# A layer that carries its own temperature scale

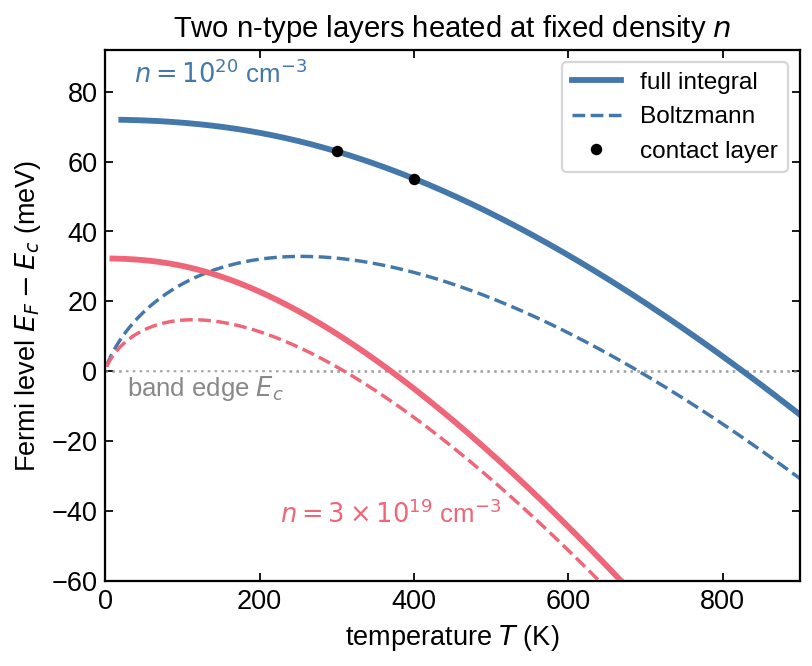

Follow the denser of two n-type layers, the solid blue line, as it is heated. Its free-electron density $n$ stays fixed. The electrons are treated as independent, in an ideal parabolic band with a sharp edge $E_c$ and a constant mass.

## From a full sea to a half-filled edge

Near absolute zero the electrons fill every state up to a sharp level $E_0 = 72$ meV above the edge. Gentle heating hardly moves the Fermi level $E_F$: the line leaves the left axis almost flat. Then it bends down. Heating blurs the step in occupation equally on both sides of $E_F$, but a parabolic band has more states above that level than below it. If $E_F$ stayed put, the layer would hold too many electrons, so it must sink.

The two black dots mark the layer at 300 K and 400 K. Between them $E_F$ drops by about 8 meV, nearly as much as in the whole climb from zero to 300 K.

Continue to the point where the solid blue line meets the dotted band edge. There $E_F = E_c$, so a state at the edge is exactly half occupied, and every state above it is less than half occupied. Read the temperature of this crossing and multiply it by $k = 0.0862$ meV/K. The product is $E_0$ again, to within the accuracy of the reading.

This holds for any density. With $n$ and the mass fixed, the problem contains only two energies, $kT$ and $E_0$, so the ratio $(E_F-E_c)/E_0$ can depend only on $kT/E_0$. The counting integral puts its zero at $kT = 0.99\,E_0$.

The second layer tests the rule. Since $E_0 \propto n^{2/3}$, its energy scale is smaller by the factor $0.3^{2/3} = 0.45$. Multiply your blue crossing temperature by 0.45 and look there on the solid salmon line. The two solid lines are one curve, drawn at two sizes.

## Past the edge, but not yet classical

At the blue crossing, drop straight down to the dashed blue line. It shows the Boltzmann formula, which replaces the Fermi occupation by $e^{-(E-E_F)/kT}$, and it lies nearly 20 meV lower. With $E_F$ at the edge, the exponential would assign a whole electron to an edge state that holds half of one on average. To avoid overcounting, the formula has to place $E_F$ too low.

The layer therefore becomes classical only when $kT$ is well above $E_0$, which for this density lies beyond the right side of the plot. In a real, heavily doped semiconductor, disorder and interactions also blur and shift the edge, so the crossing temperature belongs to the ideal band.